Heating a gas changes each absorption line through the population of its lower level, at energy $E''$. We computed intensities per molecule, $S(T)$, for a model diatomic (harmonic oscillator and rigid rotor, vibrational wavenumber 2000 cm⁻¹, rotational constant 2 cm⁻¹) in thermal equilibrium. On a logarithmic intensity axis, each final temperature gives a nearly straight line (Fig. 1b).

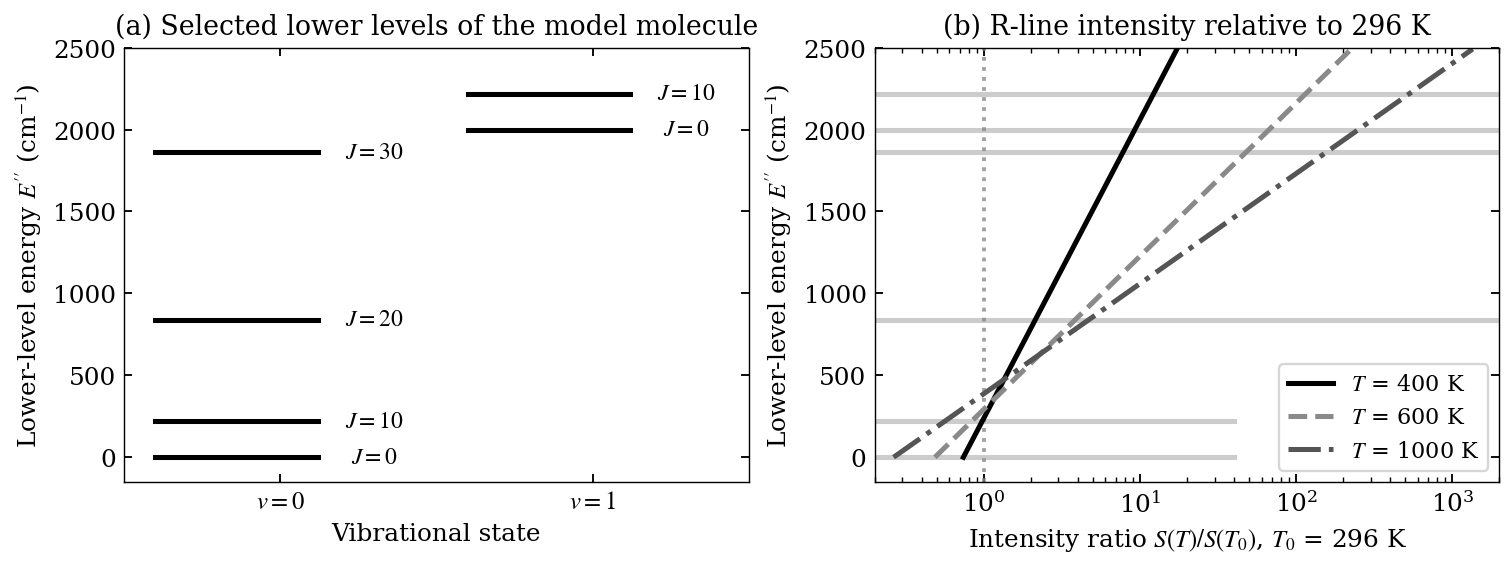

**Figure 1.** **(a)** Selected lower levels, labelled by vibrational and rotational quantum numbers $v$ and $J$. **(b)** Intensity of R lines ($J\to J+1$) from $v=0$ after heating from $T_0=296$ K, relative to that at $T_0$; $J$ is treated as continuous. Horizontal grey lines repeat the levels of (a); the dotted line marks unchanged intensity.

The dash-dotted line climbs about 670 cm⁻¹ between ratios of 10 and 100. This step follows from the Boltzmann factor alone:

$$\Delta E''_{\rm decade}=\frac{\ln 10}{c_2\,(1/T_0-1/T)},\qquad c_2=1.439\ \mathrm{cm\,K},$$

which gives 673 cm⁻¹ at $T=1000$ K. No molecular constant enters. The partition function, which counts the thermally accessible states, only shifts the whole line sideways.

The step therefore carries over to another gas heated between the same temperatures. Suppose that a line with $E''=300$ cm⁻¹ is seen to halve. A line at similar wavenumber with $E''=1650$ cm⁻¹ lies two steps higher, so it gains a factor of 100 on the first and grows about fiftyfold. One observed ratio has replaced the partition function.

Vibrational energy counts in the same way as rotational energy. For the model's R line starting from $v=1$, $J=10$, the growth at 1000 K can be read where the uppermost grey line meets the dash-dotted one; the slightly different stimulated emission alters this reading by only about 1%.